# Appendix: The closed-joint assumption in the Soret limit of solute segregation

In a closed joint, a dilute solute with constant heat of transport $Q^*$ settles to a ratio of hot-face to cold-face concentration that is fixed by $Q^*$ and the two face temperatures. This appendix locates the step at which closure enters that result, replaces it by a finite rate of solute exchange at the faces, and derives the first correction. The correction is then evaluated for a model of Ni dissolved in a Sn joint under a power chip.

## A.1 Premises and conventions

The joint is a planar layer of height $L$. Its hot face, on the chip side, lies at $x=0$ and its cold face at $x=L$. The subscripts h and c mark values at these faces. The number density of solute is $c(x,t)$, and its flux $J$ is counted positive from hot to cold. The following premises hold throughout.

1. The solute forms a dilute ideal solution in a single solid phase, and no second phase nucleates in the interior.
2. The host is at rest and the faces are at fixed positions. Neither an electric current nor a stress gradient acts on the solute.
3. The temperature is steady and linear, $T(x)=T_{\rm h}-\Delta T\,x/L$, with $\Delta T=T_{\rm h}-T_{\rm c}>0$.
4. The solute is conserved in the interior, $\partial c/\partial t=-\partial J/\partial x$, and its flux is

$$
J=-D(T)\left(\frac{\partial c}{\partial x}+\frac{Q^*c}{kT^2}\,\frac{dT}{dx}\right). \tag{A1}
$$

Here $k$ is Boltzmann's constant and $D$ the diffusivity. Equation (A1) defines the sign of the constant $Q^*$: a positive value drives the solute down the temperature gradient.

The reference temperature $T_{\rm m}$ is the harmonic mean of the face temperatures. Inverse temperature is measured by a variable $\theta$, whose span across the joint is $b$:

$$
T_{\rm m}=\frac{2T_{\rm h}T_{\rm c}}{T_{\rm h}+T_{\rm c}},\qquad
\theta=\frac1k\left(\frac1T-\frac1{T_{\rm m}}\right),\qquad
b=\frac1k\left(\frac1{T_{\rm c}}-\frac1{T_{\rm h}}\right)>0 .
$$

With this choice $\theta_{\rm h}=-b/2$ and $\theta_{\rm c}=+b/2$. The diffusivity is taken to have the Arrhenius form $D=D_{\rm m}e^{-E\theta}$, with a constant activation energy $E$.

## A.2 Where closure enters

Since $d\theta/dx=-(dT/dx)/(kT^2)$, the factor $e^{-Q^*\theta}$ is an integrating factor for (A1). In terms of the reduced concentration $u=c\,e^{-Q^*\theta}$, the two terms of the flux combine into one:

$$
J=-D\,e^{Q^*\theta}\,\frac{\partial u}{\partial x}. \tag{A2}
$$

In a steady state, conservation makes $J$ independent of $x$. Dividing (A2) by $De^{Q^*\theta}$ and integrating across the joint gives

$$
u_{\rm h}-u_{\rm c}=JR_{\rm b},\qquad
R_{\rm b}=\frac{L}{D_{\rm m}}\,I,\qquad
I=\int_0^1 e^{(E-Q^*)\theta}\,d\!\left(\frac xL\right). \tag{A3}
$$

The quantity $R_{\rm b}$ is the resistance of the bulk of the joint to solute transport. Because $T$ depends on position through $x/L$, the pure number $I$ is independent of the height at given face temperatures.

Returning from $u$ to $c$ gives $c_{\rm h}/c_{\rm c}=e^{-Q^*b}\,u_{\rm h}/u_{\rm c}$. With (A3), every steady state therefore satisfies

$$
\ln\frac{c_{\rm h}}{c_{\rm c}}=S+\delta,\qquad
S=-Q^*b,\qquad
\delta=\ln\frac{u_{\rm h}}{u_{\rm c}}=\ln\left(1+\frac{JR_{\rm b}}{u_{\rm c}}\right). \tag{A4}
$$

No boundary condition has been used so far. Closure enters at this point: if no solute crosses the faces, the constant $J$ is zero. Then $\delta=0$, and (A4) becomes the Soret limit,

$$
\ln\frac{c_{\rm h}}{c_{\rm c}}=S=\frac{Q^*}{k}\left(\frac1{T_{\rm h}}-\frac1{T_{\rm c}}\right). \tag{A5}
$$

For positive $Q^*$ the right side is negative, so the cold end is enriched. Height and diffusivity appear in (A4) through $R_{\rm b}$, which is multiplied by $J$. Their absence from (A5) is thus a consequence of the vanishing flux, and they return when a steady flux passes through the joint.

## A.3 Faces that exchange solute

To drop closure, let each face be covered by a layer of the same Ni–Sn compound, thick enough not to be used up during the time considered. The layers lie outside the interval $0<x<L$, so the interior remains a single phase. The concentration of dissolved Ni in equilibrium with the compound is taken to be

$$
c^{\rm eq}(T)=c_{\rm m}\,e^{-H\theta}, \tag{A6}
$$

with a constant heat of solution $H$. For positive $H$ the solubility is higher at the hot face. Each face is taken to exchange solute at a rate proportional to its departure from local equilibrium:

$$
J(0)=\kappa_{\rm h}\left(c^{\rm eq}_{\rm h}-c_{\rm h}\right),\qquad
J(L)=\kappa_{\rm c}\left(c_{\rm c}-c^{\rm eq}_{\rm c}\right). \tag{A7}
$$

The exchange coefficients $\kappa_{\rm h}$ and $\kappa_{\rm c}$ are non-negative and have the dimension of a velocity. The signs are such that an undersaturated face receives solute from its layer and a supersaturated face gives solute up. The closed joint is the case $\kappa_{\rm h}=\kappa_{\rm c}=0$.

In the reduced variable the equilibrium concentration is $u^{\rm eq}=c_{\rm m}e^{-(H+Q^*)\theta}$. Its values at the faces are

$$
u^{\rm eq}_{\rm h}=c_{\rm m}e^{G/2},\qquad
u^{\rm eq}_{\rm c}=c_{\rm m}e^{-G/2},\qquad
G=(H+Q^*)\,b. \tag{A8}
$$

In the steady state, (A7) takes the same form as (A3):

$$
u^{\rm eq}_{\rm h}-u_{\rm h}=JR_{\rm h},\qquad
u_{\rm c}-u^{\rm eq}_{\rm c}=JR_{\rm c}, \tag{A9}
$$

where the face resistances are $R_{\rm h}=e^{Q^*b/2}/\kappa_{\rm h}$ and $R_{\rm c}=e^{-Q^*b/2}/\kappa_{\rm c}$. Adding (A3) and the two equations (A9) eliminates the unknown face values and yields

$$
J=\frac{2c_{\rm m}\sinh(G/2)}{R_{\rm h}+R_{\rm b}+R_{\rm c}}. \tag{A10}
$$

The steady flux is driven by the sum $H+Q^*$. The solubility difference between the faces and the thermal drift in the interior both contribute, and for $H+Q^*>0$ solute passes from the hot layer to the cold one.

Equation (A10) also shows that closure of both faces is more than (A5) requires. If one coefficient vanishes, its face resistance is infinite and $J=0$, so a single closed face preserves the Soret ratio. The flux also vanishes when $H=-Q^*$, because the solubility profile (A6) is then itself a profile of zero flux. A correction arises when both faces exchange solute and $H+Q^*\neq0$.

## A.4 The first correction

Let both exchange coefficients be small at a fixed ratio, so that the face resistances are large compared with $R_{\rm b}$. At lowest order the drop of $u$ across the bulk is omitted, and $u$ has one value $u_0$ throughout the joint. The two equations (A9) then determine the leading flux $J_1$ and the level $u_0$:

$$
J_1=\frac{u^{\rm eq}_{\rm h}-u^{\rm eq}_{\rm c}}{R_{\rm h}+R_{\rm c}},\qquad
u_0=\frac{u^{\rm eq}_{\rm h}R_{\rm c}+u^{\rm eq}_{\rm c}R_{\rm h}}{R_{\rm h}+R_{\rm c}}. \tag{A11}
$$

The flux $J_1$ is of first order in the exchange coefficients, while $u_0$ is of order zero. The first-order part of $\delta$ in (A4) is therefore $\delta_1=J_1R_{\rm b}/u_0$. Inserting (A8) gives

$$
\delta_1=2\Lambda\sinh\frac G2,\qquad
\Lambda=\frac{R_{\rm b}}{R_{\rm h}e^{-G/2}+R_{\rm c}e^{G/2}}. \tag{A12}
$$

This is the first correction to the Soret limit. The expansion parameter $\Lambda$ compares the resistance of the bulk with a weighted sum of the face resistances. The solubility scale $c_{\rm m}$ has cancelled, so a low solubility reduces the flux but leaves the correction to the ratio unchanged.

For equal coefficients, $\kappa_{\rm h}=\kappa_{\rm c}=\kappa$, the denominator of $\Lambda$ is $2\cosh(Hb/2)/\kappa$, and

$$
\Lambda=\Lambda_0\,\frac{I}{\cosh(Hb/2)},\qquad
\Lambda_0=\frac{\kappa L}{2D_{\rm m}}. \tag{A13}
$$

At fixed face temperatures and fixed energies $Q^*$, $H$ and $E$, the correction $\delta_1$ is proportional to the joint height and inversely proportional to the diffusivity.

## A.5 The remainder and the reversal of segregation

The error of (A12) follows from solving (A3) and (A9) without expansion. Write $W=R_{\rm h}e^{-G/2}+R_{\rm c}e^{G/2}$ and $R_{\rm t}=R_{\rm h}+R_{\rm b}+R_{\rm c}$. Substituting (A10) into (A9) gives

$$
u_{\rm h}=c_{\rm m}\frac{W+R_{\rm b}e^{G/2}}{R_{\rm t}},\qquad
u_{\rm c}=c_{\rm m}\frac{W+R_{\rm b}e^{-G/2}}{R_{\rm t}} .
$$

Since $\Lambda=R_{\rm b}/W$, the logarithm of their ratio is

$$
\delta=\ln\frac{1+\Lambda e^{G/2}}{1+\Lambda e^{-G/2}}
=2\Lambda\sinh\frac G2-\Lambda^2\sinh G+O(\Lambda^3). \tag{A14}
$$

The first term of the series reproduces (A12). To bound the rest, put $p=\Lambda e^{G/2}$ and $q=\Lambda e^{-G/2}$, and differentiate at fixed $G$:

$$
\frac{d\delta}{d\Lambda}=\frac{2\sinh(G/2)}{(1+p)(1+q)}. \tag{A15}
$$

For non-negative $p$ and $q$, the factor $1/[(1+p)(1+q)]$ is at most 1. It is at least $1-p-q$, because

$$
1-(1-p-q)(1+p)(1+q)=p^2+pq+q^2+pq\,(p+q)\ge0 .
$$

Now $p+q=2\Lambda\cosh(G/2)$, and $\delta=0$ at $\Lambda=0$. Integrating (A15) between these bounds gives, for $G\ne0$ and $\Lambda>0$,

$$
0\le1-\frac{\delta}{\delta_1}\le\Lambda\cosh\frac G2 . \tag{A16}
$$

The first correction thus has the sign of the full one and bounds its magnitude from above. For $Q^*\neq0$, a sufficient condition for (A5) to hold within a relative tolerance $\eta$ is consequently

$$
\left|\frac{\delta_1}{S}\right|=\frac{2\Lambda\,|\sinh(G/2)|}{|Q^*|\,b}\le\eta . \tag{A17}
$$

Equation (A15) also shows that $\delta$ is monotonic in $\Lambda$, and (A14) gives $\delta\to G$ as $\Lambda\to\infty$. The logarithmic ratio therefore moves monotonically from $-Q^*b$ to $S+G=Hb$. The second limit is the logarithm of the ratio of the solubilities at the two faces, and it does not contain $Q^*$.

If $Q^*$ and $H$ are both positive, these limits have opposite signs and the ratio passes through unity. Setting $S+\delta=0$ gives an equation linear in $\Lambda$, namely $e^{S}(1+\Lambda e^{G/2})=1+\Lambda e^{-G/2}$. Its solution is

$$
\Lambda_{\rm r}=\frac{\sinh(Q^*b/2)}{\sinh(Hb/2)}. \tag{A18}
$$

For $\Lambda>\Lambda_{\rm r}$ the hot face holds the higher concentration, although the heat of transport is positive.

## A.6 Small temperature difference

Define the apparent heat of transport as the value that (A5) would assign to a given steady ratio, $Q_{\rm app}=-\ln(c_{\rm h}/c_{\rm c})/b$. Take equal exchange coefficients and let $\Delta T\to0$ at fixed $T_{\rm m}$. Then $I\to1$ and $\Lambda\to\Lambda_0$, while (A14) gives $\delta/G\to\Lambda_0/(1+\Lambda_0)$. Hence

$$
Q_{\rm app}\to\frac{Q^*-\Lambda_0H}{1+\Lambda_0},\qquad
\frac{\delta_1}{S}\to-\left(1+\frac{H}{Q^*}\right)\Lambda_0 . \tag{A19}
$$

Both $S$ and $\delta$ are of first order in $\Delta T$, so reducing the temperature difference does not remove the relative correction. Moreover, that correction contains the factor $1+H/Q^*$. When the heat of solution is much larger than the heat of transport, a small $\Lambda_0$ can make the first-order formula accurate and still leave a substantial change in the segregation.

## A.7 Approach to the steady state

The steady results apply once the initial distribution has relaxed. Let $\tilde c$ be the difference between $c$ and its steady profile, and let $\xi=x-L/2$. For equal exchange coefficients and at order zero in $\Delta T$, the conservation law and (A7) give

$$
\frac{\partial\tilde c}{\partial t}=D_{\rm m}\frac{\partial^2\tilde c}{\partial\xi^2},\qquad
\mp D_{\rm m}\frac{\partial\tilde c}{\partial\xi}=\kappa\,\tilde c\quad\text{at }\xi=\pm\frac L2 .
$$

The modes are $\cos(2z\xi/L)$ and $\sin(2z\xi/L)$, and each decays with the time constant $\tau=L^2/(4D_{\rm m}z^2)$. The boundary conditions require

$$
z\tan z=\Lambda_0\quad\text{(even modes)},\qquad
z\cot z=-\Lambda_0\quad\text{(odd modes)}. \tag{A20}
$$

The odd modes carry no net solute and change the concentration difference between the faces. Their smallest positive root lies between $\pi/2$ and $\pi$, and it tends to $\pi/2$ as $\Lambda_0\to0$. The corresponding time is $\tau_{\rm o}\simeq L^2/(\pi^2D_{\rm m})$.

The even modes change the solute content. Their smallest root lies below $\pi/2$ and obeys $z^2\simeq\Lambda_0$ for small $\Lambda_0$. This gives the longest time constant, $\tau_{\rm e}\simeq L/(2\kappa)$.

As $\kappa\to0$ the steady ratio tends continuously to (A5), but the level $u_0$ in (A11) remains set by the compound layers. In the closed joint the level is set by the initial solute content instead. The two statements are consistent because $\tau_{\rm e}$, the time over which that initial content is forgotten, diverges in this limit.

## A.8 Size of the correction for a model of Ni in Sn

Consider a joint of height 50 µm, with the chip side at 425 K and the substrate side at 420 K. The reference temperature is 422.5 K, and $b$ equals 0.325 eV⁻¹. All material parameters in the following table are assumed, and the results below belong to this model of Ni in Sn.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Heat of transport | $Q^*$ | 0.05 eV |
| Heat of solution | $H$ | 0.3 eV |
| Activation energy of diffusion | $E$ | 0.4 eV |
| Diffusivity at $T_{\rm m}$ | $D_{\rm m}$ | 10⁻¹¹ m²/s |
| Exchange coefficient of each face | $\kappa$ | 10 nm/s |
| Solubility at $T_{\rm m}$ | $c_{\rm m}$ | 10¹⁸ cm⁻³ |
| Number density of Ni in the compound | $n$ | 3 × 10²² cm⁻³ |

**Closed joint.** Equation (A5) gives $S$ = −0.01625. The concentration at the cold face exceeds that at the hot face by 1.64 %.

**First correction.** The driving parameter is $G$ = 0.1138, and the integral in (A3) is $I$ = 1.0003. Equation (A13) gives $\Lambda_0$ = 0.02500 and $\Lambda$ = 0.02498. From (A12), $\delta_1$ = 0.00284, opposite in sign to $S$. The first correction removes 17.5 % of the logarithmic Soret ratio. This fraction exceeds $\Lambda$ because of the factor $1+H/Q^*$, which is 7.0 here.

**Remainder.** The full expression (A14) gives $\delta$ = 0.00277, or 17.1 % of $|S|$. It falls short of $\delta_1$ by 2.44 %, within the bound of 2.50 % set by (A16). The excess concentration at the cold face is reduced to 1.36 %. Interpreted through (A5), this ratio corresponds to an apparent heat of transport of 0.0415 eV, in place of the assumed 0.05 eV.

**Dependence on height and diffusivity.** The next table keeps the face temperatures and the three energies fixed. Its second row is the case above. The other rows change the height or use further assumed values of $D_{\rm m}$ and $\kappa$. For a closed joint, the last column would equal −0.0163 in every row.

| $L$ (µm) | $D_{\rm m}$ (m²/s) | $\kappa$ (nm/s) | $\Lambda$ | $\delta_1/S$ | $\delta/S$ | $\ln(c_{\rm h}/c_{\rm c})$ |
|---|---|---|---|---|---|---|
| 10 | 10⁻¹¹ | 10 | 0.00500 | −0.0350 | −0.0348 | −0.0157 |
| 50 | 10⁻¹¹ | 10 | 0.0250 | −0.175 | −0.171 | −0.0135 |
| 200 | 10⁻¹¹ | 10 | 0.0999 | −0.700 | −0.636 | −0.00591 |
| 50 | 10⁻¹² | 10 | 0.250 | −1.75 | −1.40 | 0.00649 |
| 50 | 10⁻¹² | 100 | 2.50 | −17.5 | −5.00 | 0.0650 |

In the first three rows the cold face remains the richer one, and in the last two the segregation is reversed. In the last row $\Lambda$ exceeds unity and the first-order term is more than twice the full correction, so (A14) is required. The logarithmic ratio there is still below its limit $Hb$ = 0.0975.

Equation (A18) places the reversal at $\Lambda_{\rm r}$ = 0.167. Starting from the second row, this value is reached by raising the height to 333 µm or by lowering the diffusivity to 1.50 × 10⁻¹² m²/s. Conversely, (A17) guarantees the Soret limit within 1 % for the joint of the second row if $\kappa$ is below 0.57 nm/s.

How far does the first correction remain accurate as exchange at the faces overturns the Soret ratio? The plot compares $|\delta/S|$ from (A14) with $|\delta_1/S|$ from (A12) as functions of $\Lambda$, for faces at 425 K and 420 K with $Q^*$ = 0.05 eV and $H$ = 0.3 eV. The curves stay close almost up to the reversal at $\Lambda_{\rm r}$ = 0.167, where $|\delta/S|=1$; beyond it the first correction keeps growing in proportion to $\Lambda$, while the full one levels off toward $1+H/Q^*$ = 7.0, the limit in which the solubilities set the ratio.

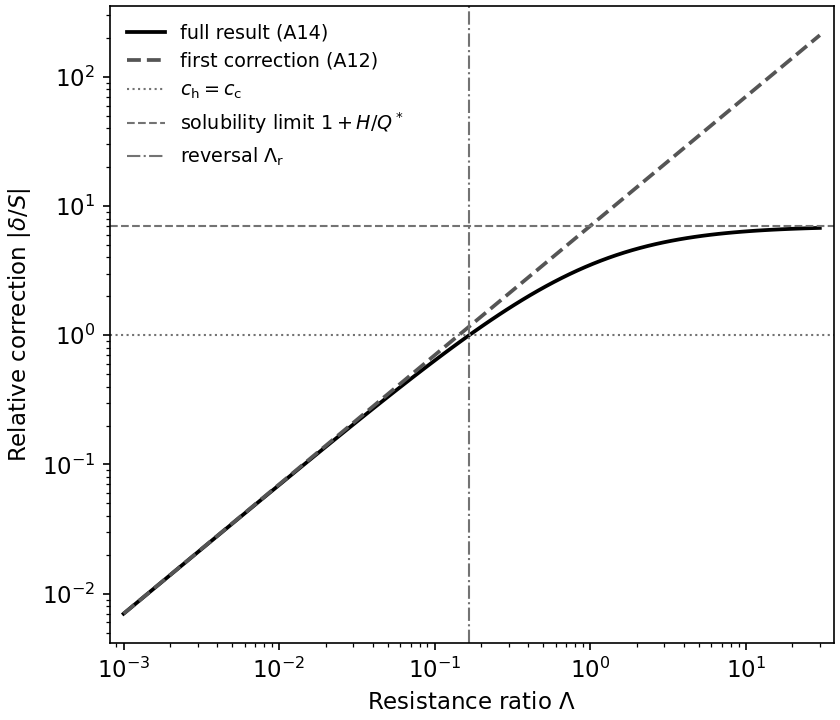

**Conditions on the steady state.** For the second row, the roots of (A20) give $\tau_{\rm o}$ = 24.8 s and $\tau_{\rm e}$ = 2520 s. The steady values apply when the face temperatures are held for a time long compared with $\tau_{\rm e}$. Equation (A10) gives a flux of 5.55 × 10¹⁰ atoms per cm² per second. By (A7), this flux keeps the cold face supersaturated by $J/(\kappa c^{\rm eq}_{\rm c})$ = 5.83 %, and premise 1 requires that the compound does not nucleate in the adjoining solder at this supersaturation.

The same flux thins the hot compound layer and thickens the cold one at the speed $v=J/n$. During one relaxation time $\tau_{\rm e}$, each layer changes in thickness by a fraction 9.3 × 10⁻⁷ of the joint height, which is the measure of the departure from fixed faces in premise 2. Over an operating time of 10⁶ s the hot layer loses 18.5 nm, so the corrected ratio holds over that time for a layer thicker than this. If the hot layer is used up and leaves an inert face, then $\kappa_{\rm h}=0$, the steady flux vanishes, and the final ratio returns to the Soret limit (A5).